## My O–H mode in H₂O comes out with symplectic eigenvalue below 1/2. What are its force constants and entropy?

I model the two O–H stretches of an H₂O process-gas molecule as equal, coupled harmonic oscillators:

$$H=\frac{p_1^2+p_2^2}{2\mu}+\frac{k}{2}(q_1^2+q_2^2)+k'q_1q_2 ,\qquad \mu=\frac{m_Hm_O}{m_H+m_O}.$$

The bend and any kinetic coupling are left out. The masses are $m_H=$ 1.008 amu and $m_O=$ 15.999 amu. The molecule is in the ground state of $H$, but I have mislaid $k$ and $k'$.

What I have are averages over 10⁶ independent draws of $(q_1,q_2)$ and, from a separate run, equally many draws of $(p_1,p_2)$. The numbers are made up for this exercise and rounded as such data are:

| Quantity | Estimate |
|---|---|
| $a=\langle q_1^2+q_2^2\rangle/2$ | 4.682 × 10⁻³ Å² |
| $d=\langle q_1q_2\rangle$ | 6.4 × 10⁻⁵ Å² |
| $b/\hbar^2=\langle p_1^2+p_2^2\rangle/(2\hbar^2)$ | 53.34 Å⁻² |

For one bond I get $\nu=\sqrt{ab}/\hbar=$ 0.49974, which is less than 1/2. Is the state unphysical? And can I still recover $k$, $k'$ and the entropy of one bond?

---

## Answer

Your estimate lies below the bound by less than its standard error. The covariance $d$ gives a sharper value of $\nu$, provided that you use the premise that the whole two-bond state is pure.

### What the covariance matrix says

Take $R=(q_1,p_1)$, with zero means, and

$$\sigma_{ij}=\tfrac12\langle R_iR_j+R_jR_i\rangle,\qquad [R_i,R_j]=i\hbar\Omega_{ij},\qquad \Omega=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

Then $\langle R_iR_j\rangle=\sigma_{ij}+\frac{i\hbar}{2}\Omega_{ij}$. For any complex $z$, the operator $A=\sum_i z_i^*R_i$ obeys $\langle AA^\dagger\rangle\ge0$, so

$$\sigma+\frac{i\hbar}{2}\Omega\ge0 .$$

The ground-state wave function is real, so the $q_1p_1$ covariance vanishes and $\sigma=\mathrm{diag}(a,b)$. The determinant of the matrix above is $ab-\hbar^2/4$, and the condition becomes $\nu\ge1/2$.

The Williamson form follows from the rescaling $Q=sq_1$, $P=p_1/s$ with $s=(b/a)^{1/4}$. It preserves the commutator and gives $\langle Q^2\rangle=\langle P^2\rangle=\sqrt{ab}=\hbar\nu$.

The state of one bond is Gaussian, because it is the reduced state of a Gaussian state. Its moments therefore fix it. They match those of the thermal mixture

$$\rho=\sum_{n\ge0}(1-x)x^n|n\rangle\langle n|,\qquad \frac{x}{1-x}=\nu-\frac12,$$

where $|n\rangle$ are the eigenstates of $(Q^2+P^2)/2$. Summing the series gives

$$\mathrm{Tr}\,\rho^2=\frac{1-x}{1+x}=\frac1{2\nu},$$

$$\frac{S}{k_B}=\left(\nu+\tfrac12\right)\ln\left(\nu+\tfrac12\right)-\left(\nu-\tfrac12\right)\ln\left(\nu-\tfrac12\right),$$

with $0\ln0=0$. For several modes, Williamson's theorem brings a positive definite $\sigma$ to independent modes of this kind. Purities then multiply and entropies add.

### Recovering the force constants

Use $q_\pm=(q_1\pm q_2)/\sqrt2$. These normal modes have force constants $k_\pm=k\pm k'$ and frequencies $\omega_\pm=\sqrt{k_\pm/\mu}$. Their ground-state variances are

$$a_\pm=a\pm d=\frac{\hbar}{2\mu\omega_\pm}.$$

Inverting this relation gives

$$\omega_\pm=\frac{\hbar}{2\mu(a\pm d)},\qquad k_\pm=\frac{\hbar^2}{4\mu(a\pm d)^2},$$

$$k=\frac{k_++k_-}{2},\qquad k'=\frac{k_+-k_-}{2}.$$

### Recovering the entropy

Each normal mode is pure, so its momentum variance is $b_\pm=\hbar^2/(4a_\pm)$. The momentum variance of one bond is the mean of the two:

$$b=\frac{\hbar^2}{8}\left(\frac1{a+d}+\frac1{a-d}\right)=\frac{\hbar^2a}{4(a^2-d^2)}.$$

With $\kappa=d/a$, this gives

$$\boxed{\nu=\frac{1}{2\sqrt{1-\kappa^2}}},\qquad \mathrm{Tr}\,\rho^2=\sqrt{1-\kappa^2}.$$

This $\nu$ is at least 1/2 for every $|\kappa|<1$. One bond is mixed whenever $\kappa\ne0$, although the pair is pure.

### How the errors carry through

Let $N$ be the number of draws in each run. For a zero-mean Gaussian variable, $\mathrm{Var}(q_\pm^2)=2a_\pm^2$. The two normal modes are independent, so the relative errors $\delta_\pm$ of $a_\pm$ are independent, each with variance $2/N$. In terms of your table,

$$u(a)=u(d)=\sqrt{\frac{a^2+d^2}{N}},\qquad \mathrm{Cov}(a,d)=\frac{2ad}{N}.$$

This makes $u(a)=u(d)=$ 4.7 × 10⁻⁶ Å². Rounding to a last-digit step $h$, with a uniformly distributed rounding error, adds a standard deviation $h/\sqrt{12}$. For all three entries that is less than a tenth of the sampling error, and I leave it out.

To first order, $\delta\omega_\pm/\omega_\pm=-\delta_\pm$ and $\delta k_\pm/k_\pm=-2\delta_\pm$. Hence

$$\frac{u(\omega_\pm)}{\omega_\pm}=\sqrt{\frac2N},\qquad u(k)=u(k')=\sqrt{\frac{2(k_+^2+k_-^2)}{N}}.$$

For the correlation, $\delta\kappa=\frac{1-\kappa^2}{2}(\delta_+-\delta_-)$, so

$$u(\kappa)=\frac{1-\kappa^2}{\sqrt N}.$$

Differentiating $\nu(\kappa)$ and $S(\nu)$ then gives

$$u(\nu)=\frac{\nu|\kappa|}{\sqrt N},\qquad \frac{u(S)}{k_B}=\ln\left(\frac{\nu+1/2}{\nu-1/2}\right)u(\nu).$$

### Your numbers

Here $c_0$ is the speed of light, and the uncertainties are one standard error.

| Inferred quantity | Value | Uncertainty |
|---|---|---|
| $\omega_+/(2\pi c_0)$ | 3746 cm⁻¹ | 5.3 cm⁻¹ |
| $\omega_-/(2\pi c_0)$ | 3850 cm⁻¹ | 5.4 cm⁻¹ |
| $k$ | 805.9 N/m | 1.6 N/m |
| $k'$ | −22.0 N/m | 1.6 N/m |
| $\kappa$ | 0.0137 | 0.0010 |
| $\nu-1/2$ | 4.7 × 10⁻⁵ | 6.8 × 10⁻⁶ |
| $1-\mathrm{Tr}\,\rho^2$ | 9.3 × 10⁻⁵ | 1.4 × 10⁻⁵ |
| $S/k_B$ | 5.1 × 10⁻⁴ | 6.8 × 10⁻⁵ |

The purity error follows from $u(\mathrm{Tr}\,\rho^2)=u(\nu)/(2\nu^2)$. The positive $d$ means $a_+>a_-$. The symmetric stretch therefore has the lower frequency, and $k'$ is negative. These are the parameters of your model, inferred from the made-up data.

### Why the direct estimate fell below 1/2

The momentum draws have correlation $-\kappa$, so $a$ and $b$ both have relative variance $(1+\kappa^2)/N$. The runs are independent, which gives for $\nu_{\rm dir}=\sqrt{ab}/\hbar$

$$u(\nu_{\rm dir})=\nu\sqrt{\frac{1+\kappa^2}{2N}}.$$

With your data this error is 3.5 × 10⁻⁴. Your value is 2.6 × 10⁻⁴ below 1/2, which is within the error. It also agrees within this error with the $\nu$ inferred from $\kappa$. The matrix built from your estimates violates the uncertainty condition, but the data don't show that the state does.

The excess $\nu-1/2$ is smaller than $u(\nu_{\rm dir})$, so the direct route can't resolve it. The ratio of the two errors is

$$\frac{u(\nu)}{u(\nu_{\rm dir})}=|\kappa|\sqrt{\frac{2}{1+\kappa^2}},$$

here 0.019. That gain rests on the purity of the two-bond state, which your momentum data test to the accuracy of $\nu_{\rm dir}$.

The excess $\nu-1/2$ is compared here with the standard errors of the two routes, as functions of $\kappa$ for $N=$ 10⁶ draws in each run. At your $\kappa$ the excess lies above the error of the route through $\kappa$ but below that of the direct route. It overtakes the direct error only at $\kappa\approx$ 0.038.

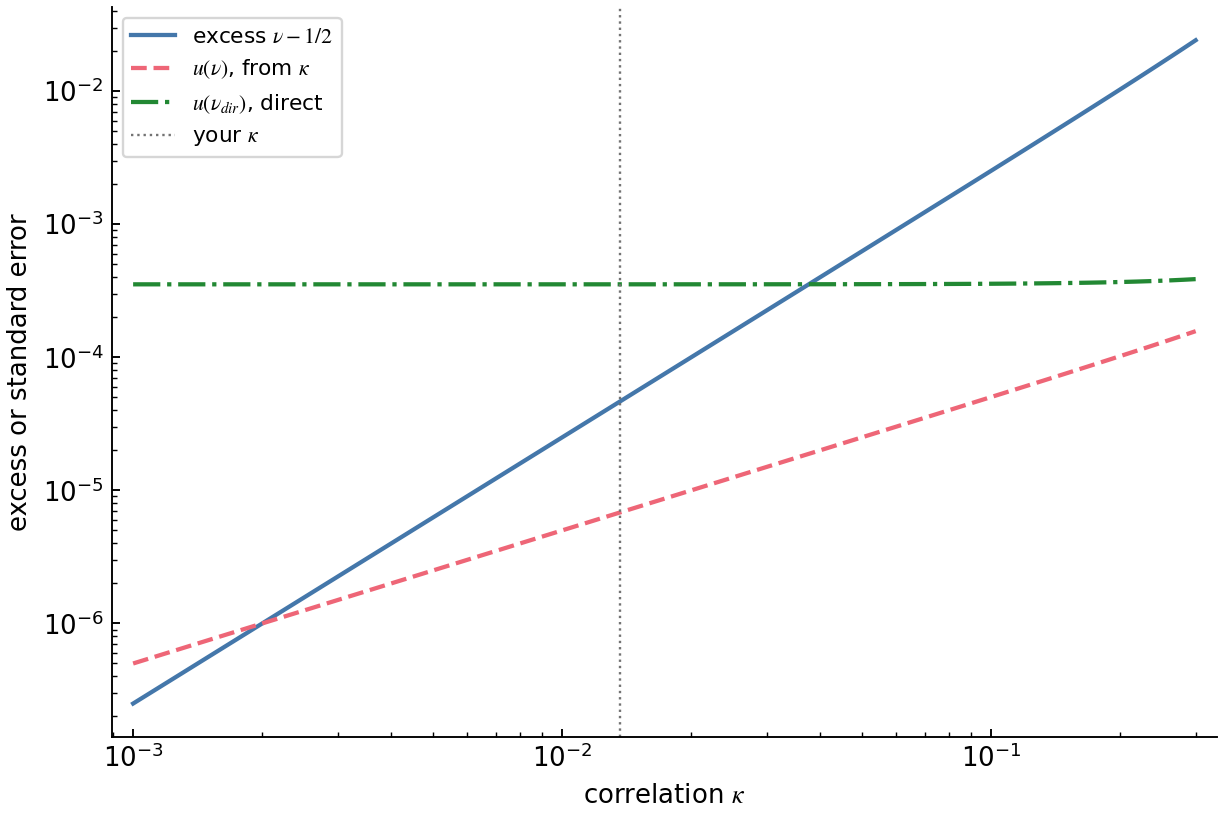

